Dear colleague,

The rate at which your photoassociation laser removes atoms from a two-component Fermi gas is set by one property of the gas, the contact density $C$. I shall define $C$ from the wave function at short distance and show that it gives the pair correlation, the momentum tail and the derivative of the energy with respect to the scattering length. I then evaluate it in three limits and convert it into a closed-channel fraction and a loss rate for a model of $^6$Li.

## 1. Premises and the definition of the contact

Take $N_\uparrow$ and $N_\downarrow$ fermionic atoms of equal mass $m$, in two internal states, forming a uniform gas in a periodic box of volume $V$. Write $N=N_\uparrow+N_\downarrow$, and let $n=N/V$ be the **total** density. The thermal wavelength is $\lambda=(2\pi\hbar^2/mk_BT)^{1/2}$, and $a$ is the s-wave scattering length between unlike atoms. The wave function $\psi(\mathbf r_1,\dots,\mathbf r_N)$ is normalised to one and is antisymmetric under the exchange of two atoms in the same internal state.

**Premise 1: zero range.** Like atoms do not interact. The range of the interaction between unlike atoms is much shorter than $|a|$, $n^{-1/3}$ and $\lambda$, and I take the limit in which it vanishes. The limits of small distance and large wave number below are taken after this one. Wherever no two unlike atoms coincide, a stationary state obeys

$$-\frac{\hbar^2}{2m}\sum_{l=1}^{N}\nabla_l^2\,\psi=E\,\psi. \tag{1}$$

**Premise 2: the boundary condition.** Let atom $i$ be $\uparrow$ and atom $j$ be $\downarrow$. Put $\mathbf r=\mathbf r_i-\mathbf r_j$ and $\mathbf R=(\mathbf r_i+\mathbf r_j)/2$, a change of variables with unit Jacobian, and let $X$ stand for all the other positions. As $r\to0$ at fixed $\mathbf R$ and $X$,

$$\psi=\left(\frac1r-\frac1a\right)A_{ij}(\mathbf R,X)+O(r), \tag{2}$$

where the remainder has a bounded gradient. This Bethe–Peierls condition gives each close pair the form of the zero-energy s-wave solution, $r\psi\propto1-r/a$, and so fixes the sign convention for $a$.

**Premise 3: regularity.** The amplitudes $A_{ij}$ are square integrable, and they are smooth except where a third atom joins the pair. Such configurations contribute nothing to the terms kept in the integrals below.

By antisymmetry, the integral of $|A_{ij}|^2$ has the same value for each of the $N_\uparrow N_\downarrow$ unlike pairs. I drop the indices and define

$$C=16\pi^2\,\frac{N_\uparrow N_\downarrow}{V}\int d^3R\,dX\,|A(\mathbf R,X)|^2. \tag{3}$$

Thus $C\ge0$, and $C$ has the dimension of an inverse fourth power of length. The extensive quantity $CV$ is the contact of the whole sample. In a thermal state, $C$ means the average of (3) over the eigenstates with their statistical weights.

## 2. The pair correlation

The density operator $\hat n_\sigma(\mathbf s)$ is the sum of $\delta(\mathbf s-\mathbf r_l)$ over the atoms in state $\sigma$. Define

$$G(\mathbf r)=\left\langle \hat n_\uparrow(\mathbf R+\mathbf r/2)\,\hat n_\downarrow(\mathbf R-\mathbf r/2)\right\rangle .$$

Each product of two delta functions fixes the positions of one unlike pair, and all pairs contribute equally. Because the gas is uniform, $G$ does not depend on $\mathbf R$ and equals its own average over $\mathbf R$:

$$G(\mathbf r)=\frac{N_\uparrow N_\downarrow}{V}\int d^3R\,dX\,|\psi|^2 .$$

Squaring (2) gives $|\psi|^2=(1/r^2-2/ar)|A|^2+O(1)$. The remaining integral is the one in (3), so

$$\boxed{G(\mathbf r)=\frac{C}{16\pi^2}\left(\frac1{r^2}-\frac{2}{ar}\right)+O(1)\qquad(r\to0).} \tag{4}$$

The number of unlike pairs closer than a small distance $s$ is therefore, to leading order,

$$V\int_0^s4\pi r^2\,\frac{C}{16\pi^2r^2}\,dr=\frac{CVs}{4\pi}.$$

It grows linearly with $s$, and $C$ measures how many close pairs the gas contains.

## 3. The momentum tail

Let $n_\sigma(\mathbf k)$ be the mean occupation of the plane wave $e^{i\mathbf k\cdot\mathbf r}/\sqrt V$. In a large box it is normalised by $\int n_\sigma(\mathbf k)\,d^3k/(2\pi)^3=N_\sigma/V$. Let atom 1 be $\uparrow$. Projecting its coordinate on the plane wave and counting the $N_\uparrow$ equivalent atoms gives

$$n_\uparrow(\mathbf k)=\frac{N_\uparrow}{V}\int d^3r_2\cdots d^3r_N\left|\int d^3r_1\,e^{-i\mathbf k\cdot\mathbf r_1}\psi\right|^2. \tag{5}$$

The Fourier coefficients of a smooth periodic function fall faster than any power of $k$. The power-law part of the inner integral therefore comes from the points where $\mathbf r_1$ meets the position $\mathbf r_j$ of a $\downarrow$ atom. Near such a point the leading term of $\psi$ is $A_{1j}/|\mathbf r_1-\mathbf r_j|$, with $A_{1j}$ evaluated at $\mathbf R=\mathbf r_j$.

To transform $1/r$, insert a convergence factor and do the angular integral:

$$\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}\,\frac{e^{-\eta r}}{r}=\frac{4\pi}{k}\int_0^\infty e^{-\eta r}\sin kr\,dr=\frac{4\pi}{k^2+\eta^2}. \tag{6}$$

At large $k$ this is $4\pi/k^2$, whatever the value of $\eta$. By scaling, a singular term homogeneous of degree $p$ in $\mathbf r$ has a transform proportional to $k^{-3-p}$. Expanding $A_{1j}(\mathbf r_j+\mathbf r/2,X)$ in $\mathbf r$ produces terms of degree zero and higher, which fall at least as fast as $k^{-3}$; so does the transform of the remainder in (2). Hence

$$\int d^3r_1\,e^{-i\mathbf k\cdot\mathbf r_1}\psi\;\to\;\frac{4\pi}{k^2}\sum_{j\in\downarrow}e^{-i\mathbf k\cdot\mathbf r_j}A_{1j}.$$

The squared modulus of this sum has diagonal terms and cross terms. A cross term contains $e^{-i\mathbf k\cdot(\mathbf r_j-\mathbf r_{j'})}$ multiplied by $A_{1j}A_{1j'}^*$. That product is integrable, since both factors are square integrable, so by the Riemann–Lebesgue lemma its contribution to the integral over positions tends to zero as $k\to\infty$.

Each of the $N_\downarrow$ diagonal terms contributes $(16\pi^2/k^4)\int d^3R\,dX\,|A|^2$. With the prefactor of (5), they add up to (3) divided by $k^4$. The argument for $\downarrow$ is the same with the labels exchanged, and (3) is symmetric in those labels. Therefore

$$\boxed{n_\sigma(\mathbf k)\to\frac{C}{k^4}\qquad(k\to\infty,\ \sigma=\uparrow,\downarrow).} \tag{7}$$

The two components have the same tail even when their populations differ.

## 4. The adiabatic relation

Write $x=-1/a$, so that the first factor in (2) is $1/r+x$. The parameter $x$ does not appear in (1); it acts on the energy through the boundary condition. To find how, take eigenstates $\psi_1$ and $\psi_2$ that belong to two values $x_1$ and $x_2$, with energies $E_1$ and $E_2$ and amplitudes $A_1$ and $A_2$.

Remove from configuration space the regions in which an unlike pair is closer than $\epsilon$, and call what remains $D$. Equation (1) holds for both states throughout $D$. Multiply the equation for $\psi_2$ by $\psi_1^*$, multiply the conjugate equation for $\psi_1$ by $\psi_2$, subtract and integrate:

$$(E_2-E_1)\int_D\psi_1^*\psi_2=-\frac{\hbar^2}{2m}\sum_l\int_D\nabla_l\cdot\left(\psi_1^*\nabla_l\psi_2-\psi_2\nabla_l\psi_1^*\right).$$

Gauss's theorem turns the right side into surface integrals. Those over opposite faces of the box cancel by periodicity, which leaves one surface $r=\epsilon$ for each unlike pair. For that pair,

$$\frac{\hbar^2}{2m}\left(\nabla_i^2+\nabla_j^2\right)=\frac{\hbar^2}{m}\nabla_{\mathbf r}^2+\frac{\hbar^2}{4m}\nabla_{\mathbf R}^2 ,$$

so the flux through the surface carries the coefficient $\hbar^2/m$. The outward normal of $D$ points toward decreasing $r$, which cancels the minus sign. With $d\hat{\mathbf r}$ the element of solid angle,

$$(E_2-E_1)\int_D\psi_1^*\psi_2=\frac{\hbar^2}{m}N_\uparrow N_\downarrow\int d^3R\,dX\oint d\hat{\mathbf r}\;\epsilon^2\left(\psi_1^*\partial_r\psi_2-\psi_2\,\partial_r\psi_1^*\right)_{r=\epsilon}.$$

Now insert (2). The terms in $1/r^3$ cancel:

$$\left(\frac1r+x_1\right)\left(-\frac1{r^2}\right)-\left(\frac1r+x_2\right)\left(-\frac1{r^2}\right)=\frac{x_2-x_1}{r^2}.$$

The remainders in (2) add terms of order $1/r$, which vanish after multiplication by $\epsilon^2$ as $\epsilon\to0$. The angular integral gives $4\pi$, and so

$$(E_2-E_1)\langle\psi_1|\psi_2\rangle=\frac{4\pi\hbar^2}{m}(x_2-x_1)\,N_\uparrow N_\downarrow\int d^3R\,dX\,A_1^*A_2 .$$

Follow one level continuously, choosing within a degenerate level the states that vary smoothly with $x$. Divide by $x_2-x_1$ and let $x_2\to x_1$. The overlap tends to one and the integral becomes that of (3). For the eigenstate labelled $q$, with contact density $C_q$,

$$\frac{dE_q}{dx}=\frac{\hbar^2C_qV}{4\pi m}. \tag{8}$$

For a thermal state, differentiate the free energy $F=-k_BT\ln\sum_q e^{-E_q/k_BT}$ at fixed $T$, $V$ and atom numbers. The derivative is the Boltzmann average of (8), so

$$dF=-S\,dT+\frac{\hbar^2CV}{4\pi m}\,dx .$$

The Legendre transformation $E=F+TS$ replaces $-S\,dT$ by $T\,dS$ and leaves the last term unchanged. Hence

$$\boxed{\left(\frac{\partial(E/V)}{\partial(-1/a)}\right)_{S,V,N_\uparrow,N_\downarrow}=\frac{\hbar^2C}{4\pi m}.} \tag{9}$$

By the same reasoning, the grand potential $\Omega=F-\sum_\sigma\mu_\sigma N_\sigma$ has the derivative $\hbar^2CV/4\pi m$ at fixed $T$, $V$ and chemical potentials $\mu_\sigma$. Since $C\ge0$, the energy at fixed entropy cannot decrease as $-1/a$ increases.

## 5. Three limits

From here on let $N_\uparrow=N_\downarrow=N/2$. For two atoms, write $\psi=e^{i\mathbf K\cdot\mathbf R}\varphi(\mathbf r)/\sqrt V$, with $\varphi\to A_\varphi(1/r+x)$ at short distance. By (3), such a state has $CV=16\pi^2|A_\varphi|^2$.

### Weak attraction

Let $a<0$, with $|a|$ much smaller than $n^{-1/3}$ and $\lambda$, and expand about a state $\psi_0$ of the ideal gas. Equation (2) can be written as $\psi\simeq-(A/a)(1-a/r)$. For $r$ much larger than $|a|$ but smaller than the other lengths, this must match $\psi_0$ at $r=0$. To leading order, therefore, $A=-a\,\psi_0|_{r=0}$.

The integral in (3) then becomes the ideal-gas value of $G(0)$. The two components of the ideal gas are uncorrelated, so that value is $(n/2)^2$, and

$$C=16\pi^2a^2\left(\frac n2\right)^2=4\pi^2n^2a^2. \tag{10}$$

Since $dx=da/a^2$, integrating (9) from $a=0$ gives the first-order shift of the energy density, $\pi\hbar^2n^2a/m$.

### Dimers

For $a>0$, equations (1) and (2) have the normalised two-body bound state

$$\varphi=\frac{e^{-r/a}}{\sqrt{2\pi a}\;r},\qquad E_d=-\frac{\hbar^2}{ma^2}.$$

Its amplitude is $A_\varphi=(2\pi a)^{-1/2}$, so its contact is $8\pi/a$. Equation (6) gives its momentum distribution as $(8\pi/a)/(k^2+a^{-2})^2$, in agreement with (7). Differentiation gives $dE_d/dx=2\hbar^2/ma$, in agreement with (8).

Let $na^3\ll1$, and let the gas be cold enough for all atoms to be bound in dimers, which I treat as independent. There are $n/2$ of them per unit volume, so

$$C=\frac n2\cdot\frac{8\pi}{a}=\frac{4\pi n}{a}. \tag{11}$$

### The hot gas

Let the fugacity $z=e^{\mu/k_BT}$, common to both components, be much smaller than one. To lowest order $z=n\lambda^3/2$. The first term of the grand-canonical sum with a nonzero contact has one atom of each kind and carries the weight $z^2$. Its centre of mass, of mass $2m$, supplies the partition function $2^{3/2}V/\lambda^3$.

Take $x\ge0$, for which there is no bound state, and enclose the relative motion in a sphere of large radius $L$. Higher partial waves vanish at the origin and have $A_\varphi=0$. The normalised s waves, of energy $\hbar^2k^2/m$, are

$$\varphi_k=\frac{\sin(kr+\delta)}{\sqrt{2\pi L}\;r},\qquad k\cot\delta=x,$$

where the condition on the phase shift $\delta$ follows from expanding the sine and comparing with (2). Consequently

$$|A_\varphi|^2=\frac{\sin^2\delta}{2\pi L}=\frac{1}{2\pi L}\,\frac{k^2}{k^2+x^2}.$$

The wall requires $kL+\delta$ to be a multiple of $\pi$, so there are $(L+d\delta/dk)/\pi$ states per unit $k$. The Boltzmann factor is $e^{-\lambda^2k^2/2\pi}$. Summing $16\pi^2|A_\varphi|^2$ with these weights and letting $L\to\infty$ gives

$$C=\frac{2^{9/2}z^2}{\lambda^3}\,Q(x)=2^{5/2}n^2\lambda^3\,Q(x),\qquad Q(x)=\int_0^\infty\frac{k^2\,e^{-\lambda^2k^2/2\pi}}{k^2+x^2}\,dk. \tag{12}$$

At unitarity, meaning $x=0$, the integral is Gaussian and equals $\pi/(\sqrt2\,\lambda)$. Thus

$$C=\frac{16\pi z^2}{\lambda^4}=4\pi n^2\lambda^2. \tag{13}$$

For $x\lambda\gg1$, the integral tends to $\pi^2a^2/(\sqrt2\,\lambda^3)$, and (12) reduces to (10).

Equation (12) thus joins the unitary value (13) to the weak-attraction law (10), and the figure shows this crossover at fixed $n$ and $T$, with $C$ in units of $4\pi n^2\lambda^2$. In these units the contact depends only on $x\lambda$, and it falls steadily from one toward $\pi/(x\lambda)^2$, staying below both limiting forms. The two forms cross at $x\lambda=\sqrt\pi$, where the full result is only 0.34 of either.

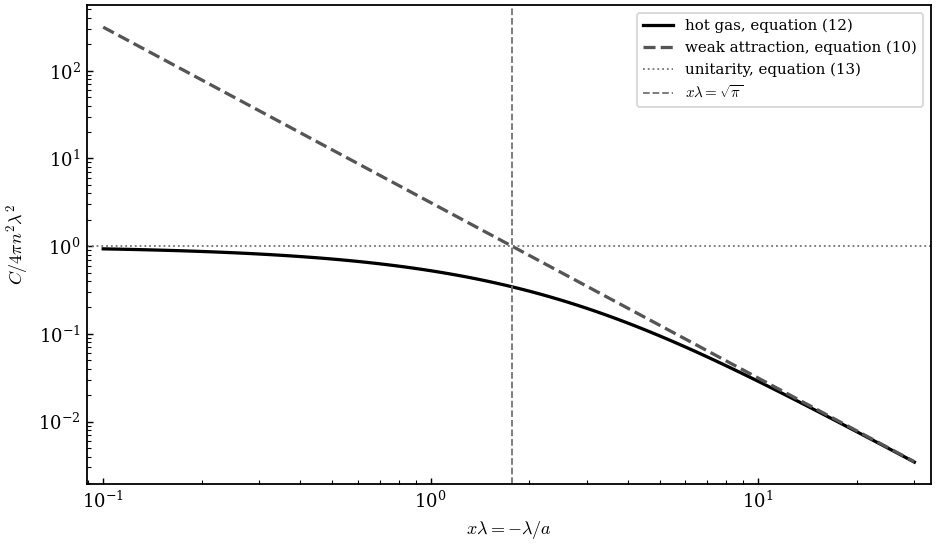

The virial expansion gives a second route to (12). The term $d\delta/dk$ in the density of states yields the Beth–Uhlenbeck form of the interaction part of the grand potential at order $z^2$:

$$\frac{\Omega_{\rm int}}{V}=-k_BT\,\frac{2^{3/2}z^2}{\lambda^3}\,J,\qquad J=\frac1\pi\int_0^\infty\frac{d\delta}{dk}\,e^{-\lambda^2k^2/2\pi}\,dk .$$

For $x>0$ we have $\delta=\arctan(k/x)$, which vanishes at $k=0$. Integration by parts then gives $J=(\lambda^2/\pi^2)\int_0^\infty k\,\delta\,e^{-\lambda^2k^2/2\pi}dk$. Since $\partial\delta/\partial x=-k/(k^2+x^2)$, it follows that $dJ/dx=-\lambda^2Q/\pi^2$. Multiplying $\partial(\Omega_{\rm int}/V)/\partial x$ by $4\pi m/\hbar^2$ and using $mk_BT/\hbar^2=2\pi/\lambda^2$ returns (12). The thermodynamic route and the wave-function route agree.

## 6. From the contact to your loss signal

**Premise 4: two channels.** An unlike pair can convert into a closed-channel molecule, which counts as two atoms in $N$. Measure energies from those of the free atoms at rest in the magnetic field $B$. The field then enters the Hamiltonian through the term $\nu(B)\hat N_c$, where $\hat N_c$ counts the closed-channel molecules and the slope $\mu_c=d\nu/dB$ is a positive constant.

**Premise 5: a broad resonance.** The energy of this two-channel gas is that of the zero-range gas with

$$a(B)=a_{\rm bg}\left(1-\frac{\Delta}{B-B_0}\right),\qquad a_{\rm bg}\Delta>0. \tag{14}$$

Here $a_{\rm bg}$ is the background scattering length, $B_0$ the position of the resonance and $\Delta$ its signed width. The length

$$R_*=\frac{\hbar^2}{m\,a_{\rm bg}\,\mu_c\,\Delta} \tag{15}$$

is counted among the ranges that Premise 1 requires to be short.

We can now compute $\partial E/\partial B$ at fixed entropy in two ways. The Hellmann–Feynman theorem, averaged thermally as in Section 4, gives $\mu_cN_c$ with $N_c=\langle\hat N_c\rangle$. The chain rule applied to (9) gives the other expression, so that

$$\mu_cN_c=\frac{\hbar^2CV}{4\pi m}\,\frac{dx}{dB}.$$

From (14), $x=-(B-B_0)/[a_{\rm bg}(B-B_0-\Delta)]$ and $1-a_{\rm bg}/a=-\Delta/(B-B_0-\Delta)$. Therefore

$$\frac{dx}{dB}=\frac{\Delta}{a_{\rm bg}(B-B_0-\Delta)^2}=\frac{(1-a_{\rm bg}/a)^2}{a_{\rm bg}\Delta}.$$

Define the closed-channel fraction $Z=2N_c/N$, the fraction of the atoms that are in closed-channel molecules. The last two equations and (15) give

$$\boxed{Z=\frac{R_*C}{2\pi n}\left(1-\frac{a_{\rm bg}}{a}\right)^2.} \tag{16}$$

The three limits (10), (11) and (13) become:

| Regime | $C$ | $Z$ |
|---|---|---|
| Weak attraction | $4\pi^2n^2a^2$ | $2\pi R_*n\,(a-a_{\rm bg})^2$ |
| Dimers | $4\pi n/a$ | $(2R_*/a)(1-a_{\rm bg}/a)^2$ |
| Hot unitary gas | $4\pi n^2\lambda^2$ | $2R_*n\lambda^2$ |

**Premise 6: a weak probe.** Your laser couples the closed-channel molecule, with angular Rabi frequency $\omega_R$, to an excited molecular level, and does not couple to open-channel pairs. The population of that level decays at the rate $\gamma$, and each decay removes two atoms. Both $\omega_R$ and the detunings of the pairs from the optical resonance are much smaller than $\gamma$. The loss is weak enough to leave the gas in equilibrium.

In the rotating frame, the excited amplitude $c_e$ is driven by the closed-channel amplitude $c_c$ according to

$$\dot c_e=-\tfrac{i}{2}\,\omega_Rc_c-\tfrac12\gamma\,c_e .$$

After a time long compared with $1/\gamma$, it follows the slowly varying drive, $c_e=-i\omega_Rc_c/\gamma$. Probability is then lost at the rate $\gamma|c_e|^2=\Gamma|c_c|^2$, where $\Gamma=\omega_R^2/\gamma$. Summing over the molecules gives $\dot N=-2\Gamma N_c$, or

$$-\frac{\dot N}{N}=\Gamma Z=\frac{\omega_R^2}{\gamma}\,\frac{R_*C}{2\pi n}\left(1-\frac{a_{\rm bg}}{a}\right)^2. \tag{17}$$

Under Premises 1 to 6, the fractional loss rate at known density and field determines $C$.

## 7. A numerical illustration

Take a uniform, balanced gas of $^6$Li atoms of mass 6.015 amu, at total density 10¹² cm$^{-3}$ and temperature 5 × 10⁻⁶ K. Set $B=B_0$, so that $1/a=0$.

For the resonance I assume the model parameters $a_{\rm bg}$ = −75 nm, $\Delta$ = −0.03 T and $\mu_c$ = 2 $\mu_B$, with $\mu_B$ the Bohr magneton. For the probe I assume $\omega_R$ = 5 × 10⁶ s$^{-1}$ and $\gamma$ = 10⁸ s$^{-1}$. The results that depend on these parameters belong to the model, and are not measured properties of lithium.

| Quantity | Formula | Value |
|---|---|---|
| Thermal wavelength $\lambda$ | $(2\pi\hbar^2/mk_BT)^{1/2}$ | 318 nm |
| Fugacity $z$ | $n\lambda^3/2$ | 0.0161 |
| Contact density $C$ | (13) | 1.27 × 10¹⁶ cm$^{-4}$ |
| Resonance length $R_*$ | (15) | 0.0267 nm |
| Closed-channel fraction $Z$ | (16) | 5.41 × 10⁻⁶ |
| Molecular loss rate $\Gamma$ | $\omega_R^2/\gamma$ | 2.50 × 10⁵ s$^{-1}$ |

The fugacity is small, as (13) requires. Other ratios that the premises require to be small include $R_*/\lambda$ = 8.4 × 10⁻⁵, $R_*n^{1/3}$ = 2.7 × 10⁻⁵, $\omega_R/\gamma$ = 0.050 and, for the thermal spread of the pair energies, $k_BT/\hbar\gamma$ = 0.0065. The light adds $-i\hbar\Gamma/2$ to $\nu$, and at resonance $dx/d\nu=mR_*/\hbar^2$. It therefore gives $x$ an imaginary part of magnitude $mR_*\Gamma/2\hbar$, which is the small fraction 1.0 × 10⁻⁴ of the thermal scale $1/\lambda$.

Equation (17) now gives the initial fractional loss rate,

$$-\frac{\dot N}{N}=2\Gamma R_*n\lambda^2,$$

which is proportional to $n/T$ in this regime and equals 1.35 s$^{-1}$ for the model. Reading that rate, you would infer $C$ = 1.27 × 10¹⁶ cm$^{-4}$, and with it the pair correlation $C/16\pi^2r^2$ at short distance, the momentum tail $C/k^4$ of each component, and the slope $\hbar^2C/4\pi m$ of the energy density with respect to $-1/a$.

Yours,
your colleague in theory